\section*{Dust-free layer above a hot wafer: dropping the no-diffusion assumption}

\textbf{Question.} Hydrogen flows in axisymmetric stagnation flow onto a horizontal wafer at $z=0$, with temperature $T=1000$ K and pressure $p=100$ kPa. Silicon particles of radius $R$ are carried towards the wafer. Near the no-slip surface the gas velocity is
\begin{equation}
u_z=-bz^2,\qquad u_r=brz ,
\end{equation}
with $b>0$. The gas cools with height, and thermophoresis drives the particles away from the wafer at the speed
\begin{equation}
V=K_T\,\nu\,\frac{|dT/dz|}{T},
\end{equation}
where $\nu$ is the kinematic viscosity. Treat $V$, $b$ and the gas properties as constants, and omit particle inertia, gravity and coagulation.

(a) Find the height of the dust-free layer for non-diffusing particles. Show where the absence of diffusion is used.

(b) Find the particle density when the particles diffuse.

(c) Derive the first correction to the height at which the density has a given value.

(d) Evaluate the correction for $R=10$, 20 and 40 nm.

\subsection*{Solution (a)}

Let $n$ be the particle number density and $D$ the particle diffusion coefficient. The particle flux is
\begin{equation}
\mathbf{j}=n(\mathbf{u}+V\mathbf{e}_z)-D\nabla n .
\end{equation}
The assumption enters here: non-diffusing particles have $D=0$, so each particle follows the drift velocity. Its height obeys
\begin{equation}
\frac{dz}{d\tau}=V-bz^2=b(\delta^2-z^2),\qquad \delta=\sqrt{\frac{V}{b}} ,
\end{equation}
where $\tau$ is time. A particle that starts above $\delta$ has
\begin{equation}
z(\tau)=\delta\coth[b\delta(\tau+\tau_0)],
\end{equation}
with $\tau_0>0$ set by its starting height. It approaches $\delta$ from above and does not cross it. With all particles supplied from above, $n=0$ for $z<\delta$ and $n=n_\infty$ for $z>\delta$. The edge is sharp. Its height is independent of $R$ if $K_T$ is.

\subsection*{Solution (b)}

Now keep $D>0$. The given gas velocity has zero divergence, and $V$ is constant. For a steady density $n(z)$, the condition $\nabla\cdot\mathbf{j}=0$ becomes
\begin{equation}
D\,n''=(V-bz^2)\,n' .
\end{equation}
One integration gives
\begin{equation}
n'\propto\exp\left[\frac{Vz-bz^3/3}{D}\right].
\end{equation}
The wafer captures every particle that reaches it, so $n(0)=0$. Far above the edge $n\to n_\infty$, with the near-wall velocity law extended to all $z$. Define
\begin{equation}
s=\frac{z}{\delta},\qquad \varepsilon=\frac{D}{V\delta} .
\end{equation}
Because $s-s^3/3=2/3-(s-1)^2(s+2)/3$, the constant factor cancels on normalisation:
\begin{equation}
\frac{n(s)}{n_\infty}=\frac{\int_0^s g(t)\,dt}{\int_0^\infty g(t)\,dt},\qquad
g(t)=\exp\left[-\frac{(t-1)^2(t+2)}{3\varepsilon}\right].
\end{equation}
The gradient of $n$ peaks at the old edge, $s=1$.

\subsection*{Solution (c)}

Take $\varepsilon\ll1$ and write $t=1+\sqrt{\varepsilon}\,y$. Then
\begin{equation}
g=e^{-y^2-\sqrt{\varepsilon}\,y^3/3}
=e^{-y^2}\left(1-\frac{\sqrt{\varepsilon}}{3}y^3+\dots\right).
\end{equation}
The wafer lies at $y=-1/\sqrt{\varepsilon}$. Moving this limit to $-\infty$ in the expanded integrals changes them by exponentially small amounts. The cubic term is odd and leaves the normalisation unchanged at this order. Since
\begin{equation}
-\frac13\int_{-\infty}^{y}x^3e^{-x^2}dx=\frac{(1+y^2)e^{-y^2}}{6},
\end{equation}
the density is
\begin{equation}
\frac{n}{n_\infty}=\frac{1+\operatorname{erf}y}{2}
+\sqrt{\frac{\varepsilon}{\pi}}\,\frac{(1+y^2)e^{-y^2}}{6}+O(\varepsilon).
\end{equation}

Let $z_q$ be the height at which $n=q\,n_\infty$, and define $y_q$ by $\operatorname{erf}y_q=2q-1$. Put $y=y_q+\sqrt{\varepsilon}\,y_1$. The terms of order $\sqrt{\varepsilon}$ cancel if
\begin{equation}
y_1=-\frac{1+y_q^2}{6}.
\end{equation}
Returning to $z=\delta(1+\sqrt{\varepsilon}\,y)$ gives
\begin{equation}
\boxed{\,z_q=\delta+w\,y_q-\frac{D}{V}\,\frac{1+y_q^2}{6}+O(\delta\varepsilon^{3/2}),
\qquad w=\sqrt{\frac{D}{b\delta}}\,}
\end{equation}

For $q\neq1/2$ the first correction is $wy_q$, which spreads the edge. For $q=1/2$ it vanishes, and the first correction is a downward shift by one sixth of $D/V$.

\subsection*{Solution (d)}

\textbf{Gas and particle laws.} Take $R$ much smaller than the mean free path, and let gas molecules leave the particle diffusely at its temperature. Waldmann's thermophoretic law then gives
\begin{equation}
K_T=\frac{6}{8+\pi}.
\end{equation}
Epstein's drag law, combined with the Einstein relation, gives
\begin{equation}
D=\frac{3k_BT}{(8+\pi)pR^2}\sqrt{\frac{k_BT}{2\pi m}},
\end{equation}
where $m=2.016$ amu is the mass of a hydrogen molecule. Thus $V$ and $\delta$ do not contain $R$, whereas $D\propto R^{-2}$.

\textbf{Model values.} The assumed parameters are $\nu=800$ mm$^2$/s, $|dT/dz|=10$ K/mm and $b=1.5$ mm$^{-1}$s$^{-1}$. They give $V=4.31$ mm/s and
\begin{equation}
\delta=1.69\ \text{mm}.
\end{equation}
With the convention $\lambda=2\nu/\bar c$, where $\bar c=\sqrt{8k_BT/(\pi m)}$, the mean free path is 494 nm. All three radii are below one tenth of it. The temperature changes across $\delta$ by 1.69 \% of $T$, which supports the use of constant $V$ in this model.

\textbf{Results.} For $q=1/10$, $y_q=-0.906$. The boxed formula gives:

\begin{center}
\begin{tabular}{ccccc}
$R$ (nm) & $D$ (mm$^2$/s) & $w$ (mm) & $z_{1/10}$ (mm) & $\delta-z_{1/2}$ ($\mu$m)\\
\hline
10 & 0.301 & 0.344 & 1.36 & 11.7\\
20 & 0.0753 & 0.172 & 1.53 & 2.91\\
40 & 0.0188 & 0.0861 & 1.62 & 0.728
\end{tabular}
\end{center}

For the smallest particles $\varepsilon=0.0413$. Diffusion lowers their half-density height by 0.688 \% of $\delta$, but their tenth-density height by 19.7 \%. The choice of density threshold therefore matters more than the shift of the midpoint.

Compared with the sharp edge at $\delta$ for non-diffusing particles, the density of diffusing particles rises gradually, over a wider range of heights the smaller the radius. The curves show the expansion in (c), without its $O(\varepsilon)$ terms, for the three radii at $T=1000$ K, $p=100$ kPa, $\nu=800$ mm$^2$/s, $|dT/dz|=10$ K/mm and $b=1.5$ mm$^{-1}$s$^{-1}$. All three pass close to $n/n_\infty=1/2$ at $\delta$, but they reach $1/10$ at clearly different heights.

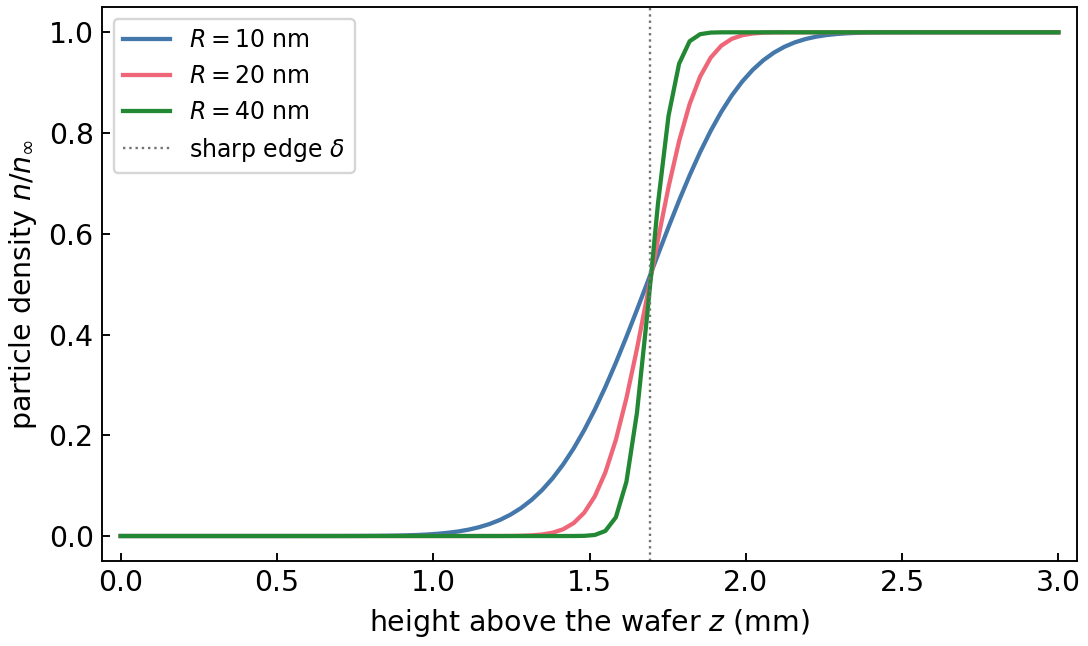

\textbf{Check.} At the calculated $z_{1/10}$ for $R=10$ nm, numerical integration of the full density ratio in (b) gives $n/n_\infty=0.102$, against the intended $1/10$. At the calculated $z_{1/2}$ it gives 0.5004, against $1/2$.

\textbf{Conclusion.} The sharp height $\delta$ is independent of radius under the stated laws. The diffuse edge is not: its width scales as $1/R$ and its midpoint shift as $1/R^2$.